Pressure-loop dynamics under throttle-valve control

A. Premises and conventions

A process chamber of fixed volume V is fed with gas and pumped through a throttle valve. The derivation uses six premises.

(i) The gas is ideal, and its pressure P and temperature T are uniform in the chamber.
(ii) T is constant in time.
(iii) Gas enters through the feed and leaves through the valve. Reactions, adsorption and leaks do not change the number of molecules.
(iv) The effective pumping speed S, defined as the volume of gas at chamber pressure removed per unit time, depends on the valve position x alone and is a smooth positive function S(x).
(v) The valve takes up its commanded position at once, and the pressure gauge reads P without delay.
(vi) The feed is constant, except in section G, where it makes one small step.

The position x increases as the valve opens, so S′(x) = dS/dx > 0. The unit of x is left open until section H. Throughput is expressed in pressure times volume per time: a molar feed rate ν at temperature T has the throughput Q = νRT, where R is the gas constant. The subscript 0 marks values at the operating point before a disturbance.

B. Gas balance and steady state

The chamber holds n = PV/(RT) moles. The outgoing volume rate S carries P/(RT) moles per unit volume, so the molar balance is

d[PV/(RT)]/dt = ν − S(x)P/(RT).

Since V and T are constant, multiplication by RT gives

V dP/dt = Q − S(x)P.   (1)

At a fixed position x₀ the derivative vanishes when

P₀ = Q/S₀, with S₀ = S(x₀).   (2)

C. Small valve movements

Write x = x₀ + ξ and P = P₀ + p, with ξ and p small. Taylor's theorem gives S(x₀ + ξ) = S₀ + S₀′ξ + O(ξ²), where S₀′ = S′(x₀). Inserted in (1), this yields

V dp/dt = Q − S₀P₀ − S₀p − P₀S₀′ξ + terms of second order in ξ and p.

The first two terms cancel by (2). Keeping the terms of first order and dividing by S₀ leaves

τ dp/dt + p = Kξ,   (3)

with the time constant and the static gain

τ = V/S₀,   K = −P₀S₀′/S₀ = −QS₀′/S₀².   (4)

The second form of K follows from P₀ = Q/S₀. It is also the derivative of the steady pressure Q/S(x) with respect to x at constant Q. The negative sign states that opening the valve lowers the pressure.

For a step of height ξ at t = 0, with p(0) = 0, equation (3) has the solution

p(t) = Kξ(1 − e^(−t/τ)).   (5)

Its slope at t = 0 is Kξ/τ. Per unit valve step, the initial slope is therefore

b = K/τ = −P₀S₀′/V.   (6)

The factor 1/S₀ occurs in both K and τ and cancels in their ratio. At a fixed pressure setpoint, (2) gives τ = VP₀/Q, so doubling the throughput halves the time constant. By (6), the slope b at the same setpoint changes with throughput only if S′ differs at the new valve position.

D. Finite valve steps

Equation (1) is linear in P while x is fixed, so a finite step can be solved without expansion. Let the valve move at t = 0 from x₀ to x₁, and let S₁ = S(x₁). The new steady pressure is Q/S₁, and the difference P − Q/S₁ obeys

V d(P − Q/S₁)/dt = −S₁(P − Q/S₁).

With P(0) = P₀ this integrates to

P(t) = Q/S₁ + (P₀ − Q/S₁)e^(−S₁t/V).   (7)

The time constant after the step is V/S₁, set by the new valve position. Differentiating (7) at t = 0 and using Q = S₀P₀ gives

dP/dt at t = 0⁺ = (Q − S₁P₀)/V = −P₀(S₁ − S₀)/V.   (8)

Division by x₁ − x₀ and the limit x₁ → x₀ turn (8) into (6). The total pressure change is

ΔP = Q(1/S₁ − 1/S₀),   (9)

and the same limit of ΔP/(x₁ − x₀) gives K. The linear result thus follows from the finite-step solution as well.

E. A valve in series with a pump

To obtain S′(x), let the valve have conductance C(x), and let the pump behind it have constant speed Sₚ. Both are taken as independent of pressure, and the volume between them is set to zero. The throughput q₁ leaving the chamber then passes through both elements. With Pₚ the pressure at the pump inlet,

q₁ = C(P − Pₚ) = SₚPₚ.

The second equality gives Pₚ = CP/(C + Sₚ). Since S = q₁/P,

S = CSₚ/(C + Sₚ), or 1/S = 1/C + 1/Sₚ.   (10)

Differentiating the reciprocal form with respect to x gives S′/S² = C′/C², hence

S′ = C′(S/C)².   (11)

Substitution in (4) and (6) yields

K = −QC′/C²,   b = −P₀C′(S₀/C)²/V,   (12)

with C and C′ taken at x₀. At a given valve position and throughput, the pump speed cancels from the static gain. The reason is visible in the steady pressure P = Q/C(x) + Q/Sₚ, whose pump term does not depend on x.

F. Closing the loop

Let r be a small change of the pressure setpoint, applied at t = 0 and then held. The error is e = r − p, and its integral from 0 to t is z, so dz/dt = e and z(0) = 0. A proportional-integral controller with gain Kc and integral time Tᵢ > 0 moves the valve by

ξ = Kc(e + z/Tᵢ).   (13)

Define a = KKc/τ = bKc, which is a rate. Equations (3) and (13) become

dp/dt = −p/τ + a(r − p + z/Tᵢ),   dz/dt = r − p.

With r = 0, solutions proportional to e^(st) require

s² + (1/τ + a)s + a/Tᵢ = 0.   (14)

Both roots of a real quadratic with leading coefficient 1 have negative real parts if and only if its other two coefficients are positive. Since τ and Tᵢ are positive, the condition here is a > 0. By (6), this means KcS₀′ < 0: a valve that opens with increasing x needs a negative controller gain.

Now choose Tᵢ = τ. Equation (14) factorises into (s + 1/τ)(s + a) = 0. To find the setpoint response, insert (13) in (3) and use KKc = aτ:

τ dp/dt + p = a(τ dz/dt + z).

The combination d = p − az therefore obeys τ dd/dt + d = 0. It starts from zero and remains zero, so p = az. Differentiation gives dp/dt = a(r − p), and hence

p(t) = r(1 − e^(−t/Tc)), with Tc = 1/a.   (15)

A required closed-loop time constant Tc fixes the controller settings:

Kc = 1/(bTc) = −V/(P₀S₀′Tc),   Tᵢ = V/S₀.   (16)

The initial slope b sets the proportional gain, and the open-loop time constant sets the integral time. The valve movement follows from (3) and (15):

ξ(t) = (r/K)[1 + (τ/Tc − 1)e^(−t/Tc)].   (17)

The valve first jumps by rτ/(KTc) = Kcr and finally settles at r/K. The ratio of the first movement to the final one is τ/Tc, so a loop faster than the open chamber requires the valve to overshoot its final position.

G. A step in throughput

Keep the setpoint fixed, and let the throughput rise at t = 0 from Q to Q + q, with q small. The linearised balance gains the term q on its right-hand side, so

τ dp/dt + p = Kξ + q/S₀.   (18)

Without control ξ = 0, and the pressure error tends to q/S₀. With the controller of (16), e = −p and dz/dt = −p. The combination d = p − az now obeys τ dd/dt + d = q/S₀ with d(0) = 0, which gives

d = (q/S₀)(1 − e^(−t/τ)),   dd/dt = (q/V)e^(−t/τ).

Since dp/dt = a dz/dt + dd/dt, the pressure obeys

dp/dt + ap = (q/V)e^(−t/τ).   (19)

Multiplication by e^(at) and integration from 0 to t give, for a ≠ 1/τ,

p(t) = (q/V)(e^(−t/τ) − e^(−at))/(a − 1/τ).   (20)

For q > 0 this is positive at every t > 0 and tends to zero at late times. Its derivative vanishes at one time,

t* = ln(aτ)/(a − 1/τ),   (21)

which is therefore the time of the maximum. Setting dp/dt = 0 in (19) gives the peak height

p* = (qTc/V)e^(−t*/τ).   (22)

Because p and dp/dt tend to zero, (18) gives the final valve movement ξ = −q/(KS₀) = (q/Q)S₀/S₀′. The decay includes the open-chamber rate 1/τ, although that rate is absent from the setpoint response (15).

H. Numerical illustration

Consider a silicon etch chamber of volume 30 L filled with SF₆ at 3 Pa. The discharge is off, and the gas temperature is 300 K. The feed rate is 7.5 × 10⁻⁵ mol/s, so

Q = νRT = 0.187 Pa m³/s.

Equations (2) and (4) give

S₀ = 62.4 L/s,   τ = 0.481 s.

These two values do not require a valve law. The gain does, and a model valve is used for it. Let x be the angle θ by which a circular plate is turned from its closed position. The plate's projection on the opening is reduced by the factor cos θ, so the free fraction of the opening is 1 − cos θ. The conductance is assumed proportional to this fraction:

C(θ) = Cₘ(1 − cos θ),   C′(θ) = Cₘ sin θ,

with θ in radians in the derivative. The assumed parameters are Cₘ = 1000 L/s and Sₚ = 500 L/s. The gains and valve movements below are results of this model.

Operating point. Equation (10) requires C = 1/(1/S₀ − 1/Sₚ) = 71.2 L/s. The plate angle is θ₀ = arccos(1 − C/Cₘ) = 21.8°. Equation (11) then gives S₀′ = 4.96 L/s per degree.

Open-loop response. From (4) and (6),

K = −0.238 Pa per degree,
b = K/τ = −0.496 Pa/s per degree.

For a finite opening step of one degree, (9) gives a total change of −0.223 Pa, smaller in magnitude than the linear value. Equation (8) gives an initial slope of −0.501 Pa/s.

Controller. Let the required closed-loop time constant be Tc = 0.2 s. Equation (16) gives

Kc = −10.1 degrees per Pa,   Tᵢ = 0.481 s.

For a setpoint increase of 0.1 Pa, the valve angle first changes by −1.01 degrees and settles at a change of −0.419 degrees. Both movements close the valve, and their ratio is τ/Tc = 2.41.

Throughput step. Let the feed rise by 5 %. With the valve fixed, the linear pressure error tends to q/S₀ = 0.150 Pa. Under control, (21) and (22) give a peak error of 0.0334 Pa at t* = 0.300 s. The error then decays to zero while the valve settles 0.629 degrees further open.

Time t after the feed step is the horizontal axis of the plot, which shows the pressure error p with the valve fixed and under control, for a feed rise of 5 % from the operating point at 3 Pa and with Tc = 0.2 s. With the valve fixed, the error climbs towards q/S₀, whereas under control it passes through a much lower maximum at t* and returns towards zero.

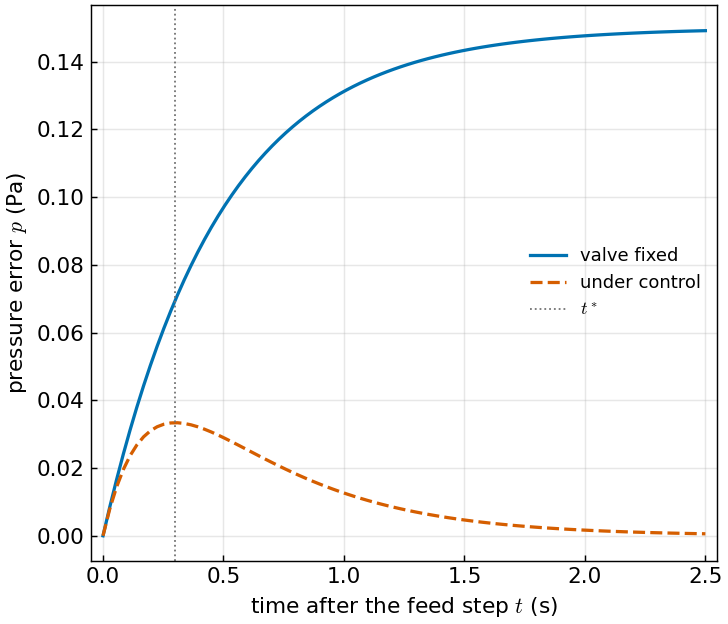

The chamber's initial response to the model valve is thus −0.496 Pa/s per degree of opening, equal to the static gain divided by the time constant V/S₀.